\section*{Electrical diameter and damaged rim from conductance scaling}

A magnetic tunnel junction is patterned into a round pillar of physical diameter $D$. A damaged rim of width $w$, measured inward from the side wall, is taken to be insulating. The current then passes through a core of radius $a$ and electrical diameter $d$,
\begin{equation}
a=\frac{D}{2}-w,\qquad d=2a=D-2w,\qquad D>2w .
\label{eq:core}
\end{equation}
Let $G_P$ be the conductance at vanishing bias with the two magnetizations parallel. Let $\mathrm{RA}$, a single symbol, be the resistance--area product of the undamaged stack in that state, defined as the limit of $\pi a^2/G_P$ for a large core. For pillars that share the same $\mathrm{RA}$ and $w$, the result to be derived is
\begin{equation}
\sqrt{G_P}=\sqrt{\frac{\pi}{4\,\mathrm{RA}}}\;(D-2w).
\label{eq:main}
\end{equation}
A plot of $\sqrt{G_P}$ against $D$ is then a straight line, whose slope we call $s$.

\begin{quote}
\textbf{Stop and predict.} The line has an intercept on each axis. Which of them equals $2w$?
\end{quote}

The conductance vanishes when the core closes, so the line meets the $D$ axis at $D_0=2w$. Its continuation meets the vertical axis at $-2ws$. The stack and the rim are therefore read off as
\begin{equation}
\mathrm{RA}=\frac{\pi}{4s^2},\qquad 2w=D_0,\qquad d=D-D_0 .
\label{eq:read}
\end{equation}
Two pillars with diameters $D_1$, $D_2$ and conductances $G_1$, $G_2$ fix the line:
\begin{equation}
s=\frac{\sqrt{G_2}-\sqrt{G_1}}{D_2-D_1},\qquad D_0=D_1-\frac{\sqrt{G_1}}{s}.
\label{eq:two}
\end{equation}

\section*{First derivation: the potential in a conducting cylinder}

Use cylindrical coordinates $(r,\theta,z)$ about the pillar axis. Represent the stack by an ohmic medium filling $0<z<t$, with conductivity $\sigma(z)>0$ in the core and zero in the rim. The electrodes are equipotentials, the lower at voltage $V$ and the upper at zero. The current density is $\mathbf{j}=-\sigma\nabla\phi$, where $\phi$ is the electric potential, and charge conservation in the steady state requires
\begin{equation}
\nabla\cdot(\sigma\nabla\phi)=0 .
\label{eq:cont}
\end{equation}
No current enters the rim, so the boundary conditions are
\begin{equation}
\phi\big|_{z=0}=V,\qquad \phi\big|_{z=t}=0,\qquad
\frac{\partial\phi}{\partial r}\bigg|_{r=a}=0 .
\label{eq:bc}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} Does the current crowd toward the edge of the core, avoid it, or stay uniform?
\end{quote}

A potential that depends on $z$ alone meets the side condition, so try one. Equation~(\ref{eq:cont}) then says that $j_z=-\sigma\,d\phi/dz$ is a constant. Integrating $d\phi/dz=-j_z/\sigma$ from one electrode to the other gives
\begin{equation}
\phi(z)=V-j_z\int_0^z\frac{dz'}{\sigma(z')},\qquad
j_z=\frac{V}{\int_0^t dz/\sigma(z)} .
\label{eq:phi}
\end{equation}

To show that there is no other solution, let $\psi$ be the difference of two solutions. It obeys Eq.~(\ref{eq:cont}), vanishes on the electrodes and has zero normal derivative on the side. The divergence theorem, applied to $\psi\sigma\nabla\psi$ over the core, yields
\begin{equation}
\int\sigma\,|\nabla\psi|^2\,d^3r=\oint\psi\,\sigma\,\frac{\partial\psi}{\partial n}\,dS=0 .
\label{eq:unique}
\end{equation}
Since $\sigma>0$, the function $\psi$ is constant, and its value on the electrodes makes it zero. The current is thus uniform right up to the rim.

\begin{quote}
\textbf{Stop and predict.} With a uniform current density, which power of $G_P$ is linear in $D$?
\end{quote}

The total current is the integral of $j_z$ over the core, so
\begin{equation}
G_P=\frac{1}{V}\int_0^a j_z\,2\pi r\,dr=\frac{\pi a^2}{\int_0^t dz/\sigma(z)} .
\label{eq:area}
\end{equation}
Comparison with the definition of $\mathrm{RA}$ identifies $\mathrm{RA}=\int_0^t dz/\sigma(z)$. Inserting Eq.~(\ref{eq:core}) gives
\begin{equation}
G_P=\frac{\pi\,(D-2w)^2}{4\,\mathrm{RA}} .
\label{eq:square}
\end{equation}
Because $D>2w$, the positive square root is Eq.~(\ref{eq:main}). The square root is the power that turns the rim into a shift of a straight line.

\section*{Second derivation: counting transmitted modes}

This route uses no conductivity. Treat the electrons as waves in a single parabolic band, with the same effective mass $m^*$ in the barrier and in the two leads. The rim is a hard wall at $r=a$ that runs along the barrier and the leads. Inside it, the potential energy for each spin depends on $z$ alone. With parallel magnetizations both leads share one spin axis, and we take spin to be conserved.

The Schr\"odinger equation then separates, with solutions
\begin{equation}
\Psi=J_m(kr)\,e^{im\theta}\,\chi(z),\qquad J_m(ka)=0 ,
\label{eq:modes}
\end{equation}
where $J_m$ is a Bessel function, $m$ is any integer and $k>0$ is the transverse wave number. Each allowed pair $(m,k)$ is a mode. An electron at the Fermi energy $E_F$ has the energy $E_F-\hbar^2k^2/2m^*$ left for its motion along $z$. Its transmission probabilities $T_\uparrow$ and $T_\downarrow$ therefore depend on the mode through $k$, and contain neither $m$ nor $a$.

Write $\tau(k)=T_\uparrow(k)+T_\downarrow(k)$, and take it to be smooth and rapidly decreasing at large $k$. For coherent transport at zero temperature, with leads that open into reservoirs without reflection, the Landauer formula gives
\begin{equation}
G_P=\frac{e^2}{h}\sum_{\text{modes}}\tau(k),
\label{eq:landauer}
\end{equation}
where $e$ is the elementary charge and $h$ is Planck's constant.

\begin{quote}
\textbf{Stop and predict.} The function $\tau(k)$ does not contain the radius. How does the size of the junction enter the sum?
\end{quote}

It enters through the allowed values of $k$, which scale as $1/a$. We therefore need the number $N$ of modes below a given $k$, which is the number of positive zeros of all the $J_m$ below $x=ka$. Orders with $|m|\ge x$ have no such zero. For $|m|<x$, Debye's asymptotic form makes $J_m(x)$ proportional to $\cos(\Phi_m-\pi/4)$, with the phase
\begin{equation}
\Phi_m(x)=\int_{|m|}^{x}\sqrt{1-\frac{m^2}{y^2}}\;dy .
\label{eq:phase}
\end{equation}
The zeros lie at $\Phi_m=(n+3/4)\pi$ with $n=0,1,2,\dots$, so the number below $x$ is the integer part of $\Phi_m/\pi+1/4$. Taking the integer part removes $1/2$ on average, which leaves the mean count $\Phi_m/\pi-1/4$.

For $x\gg1$, replace the sum over $m$ by an integral from $-x$ to $x$. In the double integral over $m$ and $y$, do the $m$ integral first. It is the area of half an ellipse with semi-axes $y$ and $1$, namely $\pi y/2$. Hence
\begin{equation}
N\simeq\frac{1}{\pi}\int_0^x\frac{\pi y}{2}\,dy-\frac{2x}{4}
=\frac{k^2a^2}{4}-\frac{ka}{2}.
\label{eq:weyl}
\end{equation}
These are the area and perimeter terms of Weyl's law for a disc with a hard wall, according to which the remainder grows more slowly than $ka$.

The sum in Eq.~(\ref{eq:landauer}) becomes an integral with the weight $dN/dk$:
\begin{equation}
G_P\simeq\frac{e^2}{h}\int_0^\infty\tau(k)\left(\frac{a^2k}{2}-\frac{a}{2}\right)dk
=\frac{\pi}{\mathrm{RA}}\left(a^2-2a\delta\right).
\label{eq:modesum}
\end{equation}
The coefficient of $a^2$ fixes $\mathrm{RA}$ by its definition, and the term linear in $a$ defines a length $\delta$:
\begin{equation}
\frac{1}{\mathrm{RA}}=\frac{e^2}{2\pi h}\int_0^\infty\tau\,k\,dk,\qquad
\delta=\frac{\int_0^\infty\tau\,dk}{2\int_0^\infty\tau\,k\,dk}.
\label{eq:radelta}
\end{equation}

\begin{quote}
\textbf{Stop and predict.} For a large core, does the perimeter term change the slope of $\sqrt{G_P}$ against $D$, or its intercept?
\end{quote}

It changes the intercept, because $\sqrt{a^2-2a\delta}$ differs from $a-\delta$ by an amount that tends to zero as $a/\delta$ grows. With Eq.~(\ref{eq:core}),
\begin{equation}
\sqrt{G_P}\simeq\sqrt{\frac{\pi}{4\,\mathrm{RA}}}\;\bigl[D-2(w+\delta)\bigr].
\label{eq:wave}
\end{equation}
For $\delta\ll w$ this is Eq.~(\ref{eq:main}). Without that condition the line keeps the same form and slope, and the rim that it measures is $w+\delta$: the electrical edge lies a distance $\delta$ inside the hard wall.

\section*{What each route assumes}

\subsection*{The first route}

The first route assumes a local Ohm's law, equipotential electrodes, and a conductivity that is independent of $r$ in the core and drops abruptly to zero at the rim. It requires no phase coherence and puts no lower bound on the core radius. It takes $\sigma(z)$, and with it $\mathrm{RA}$, as given.

\begin{quote}
\textbf{Stop and predict.} If the damage fades gradually with depth, what does $w$ stand for?
\end{quote}

Let $\xi=D/2-r$ be the depth below the side wall, and let the conductivity be $f(\xi)\,\sigma(z)$. The factor $f$ rises monotonically from $f(0)=0$ to $1$ at a depth $b<D/2$ and stays at $1$ beyond it. The potential of Eq.~(\ref{eq:phi}) still solves Eq.~(\ref{eq:cont}), since $f$ factors out. Integrating the current by parts gives
\begin{equation}
G_P=\frac{2\pi}{\mathrm{RA}}\int_0^{D/2}f\left(\frac{D}{2}-\xi\right)d\xi
=\frac{\pi}{\mathrm{RA}}\int_0^{b}\frac{df}{d\xi}\left(\frac{D}{2}-\xi\right)^2d\xi .
\label{eq:parts}
\end{equation}
The derivative $df/d\xi$ is a normalized distribution of depths. Calling its mean $w$ and its variance $v^2$, we obtain
\begin{equation}
G_P=\frac{\pi}{4\,\mathrm{RA}}\left[(D-2w)^2+4v^2\right].
\label{eq:graded}
\end{equation}
Equation~(\ref{eq:main}) is recovered for $D-2w\gg2v$, with $w$ the mean depth at which conduction sets in. A linear ramp has $w=b/2$ and $v^2=b^2/12$.

\subsection*{The second route}

The second route assumes coherent transport at zero temperature, reflectionless reservoirs, one effective mass, and a hard wall along the barrier and leads. It assumes that spin and mode are conserved, and that $ka\gg1$ for the modes that carry the current. In return it expresses both $\mathrm{RA}$ and $\delta$ through the transmission.

For an assumed model transmission $\tau=\tau_0\exp(-\ell^2k^2)$, Eq.~(\ref{eq:radelta}) gives
\begin{equation}
\mathrm{RA}=\frac{h}{e^2}\,\frac{4\pi\ell^2}{\tau_0},\qquad
\delta=\frac{\sqrt{\pi}}{2}\,\ell .
\label{eq:gauss}
\end{equation}
The smoothed count can be compared with the discrete modes at $a=3\ell$. Summing $\exp(-\ell^2k^2)$ over the modes with $ka<10$ gives 1.09. Equation~(\ref{eq:wave}) corresponds to $(a-\delta)^2/4\ell^2$, which is 1.12, whereas the area term $a^2/4\ell^2$ by itself is 2.25.

\subsection*{Premises shared by both routes}

Both routes take the pillar to be round and $D$ to be its true diameter at the barrier. A constant error added to every $D$ leaves the slope unchanged and adds itself to $D_0$.

Both take $\mathrm{RA}$ and $w$ to be independent of $D$. If instead $w=w_0+\epsilon D$ with a constant $\epsilon<1/2$, Eq.~(\ref{eq:main}) is still a straight line, but Eq.~(\ref{eq:read}) returns $\mathrm{RA}/(1-2\epsilon)^2$ and an intercept $2w_0/(1-2\epsilon)$. A straight plot therefore does not prove this premise.

Both also take $G_P$ to be the conductance of the junction without external series resistance.

\begin{quote}
\textbf{Stop and predict.} If a fixed series resistance $R_s$ is left in the data, does the rim appear wider or narrower?
\end{quote}

The measured conductance is $G_m=1/(1/G_P+R_s)$. With $G_P=s^2d^2$,
\begin{equation}
\sqrt{G_m}=\frac{s\,d}{\sqrt{1+R_ss^2d^2}},\qquad
\frac{\partial\sqrt{G_m}}{\partial D}=\frac{s}{(1+R_ss^2d^2)^{3/2}} .
\label{eq:series}
\end{equation}
The slope is below $s$, so a line through two points overestimates $\mathrm{RA}$. The slope also falls with $D$, so the curve is concave, and the extended chord lies above zero at $d=0$. The chord therefore meets the $D$ axis to the left of $2w$, and the rim appears narrower.

Consider model sensor junctions from 50 to 200~nm in diameter. Assume $\tau_0$ = 0.1, $\ell$ = 0.4~nm, $w$ = 3~nm and $R_s$ = 2~$\Omega$. Equation~(\ref{eq:gauss}) gives $\mathrm{RA}$ = 0.519~$\Omega\,\mu\mathrm{m}^2$ and $\delta$ = 0.354~nm, and the same $\mathrm{RA}$ is used for the first route. The table lists the model's resistances, followed by the values that Eqs.~(\ref{eq:two}) and (\ref{eq:read}) extract from the smallest and largest pillars.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Eq.~(\ref{eq:main}) & Eq.~(\ref{eq:wave}) & Eq.~(\ref{eq:series}) \\
\hline
Resistance at 50 nm ($\Omega$) & 341.3 & 352.6 & 343.3 \\
Resistance at 100 nm ($\Omega$) & 74.8 & 75.9 & 76.8 \\
Resistance at 200 nm ($\Omega$) & 17.6 & 17.7 & 19.6 \\
\hline
Extracted $\mathrm{RA}$ ($\Omega\,\mu\mathrm{m}^2$) & 0.519 & 0.519 & 0.596 \\
Intercept $D_0$ (nm) & 6 & 6.71 & 2.98 \\
\hline
\end{tabular}
\end{center}

The two routes return the same $\mathrm{RA}$, and their intercepts differ by $2\delta$. The series resistance is 11 percent of the junction resistance of the largest pillar, yet it raises the extracted $\mathrm{RA}$ by 15 percent and reduces the intercept to about half of $2w$. Plotting $(1/G_m-R_s)^{-1/2}$ against $D$ restores Eq.~(\ref{eq:main}), with $\mathrm{RA}$ in the slope and $2w$ in the intercept on the $D$ axis.

The straight line of $\sqrt{G_P}$ against $D$ rises from $D=2w$, while $\sqrt{G_m}$ bends below it, slightly for $R_s$ = 2 $\Omega$ and strongly for 10 $\Omega$. The curves follow Eqs. (\ref{eq:main}) and (\ref{eq:series}) with $\mathrm{RA}$ = 0.519 $\Omega\,\mu\mathrm{m}^2$ and $w$ = 3 nm. All three leave the axis at the same point with the same slope, so the error in the extracted values comes mainly from the largest pillar.

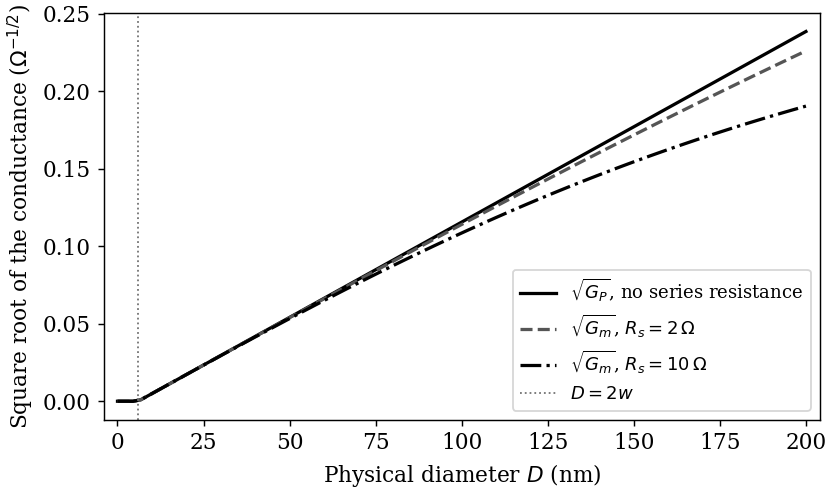

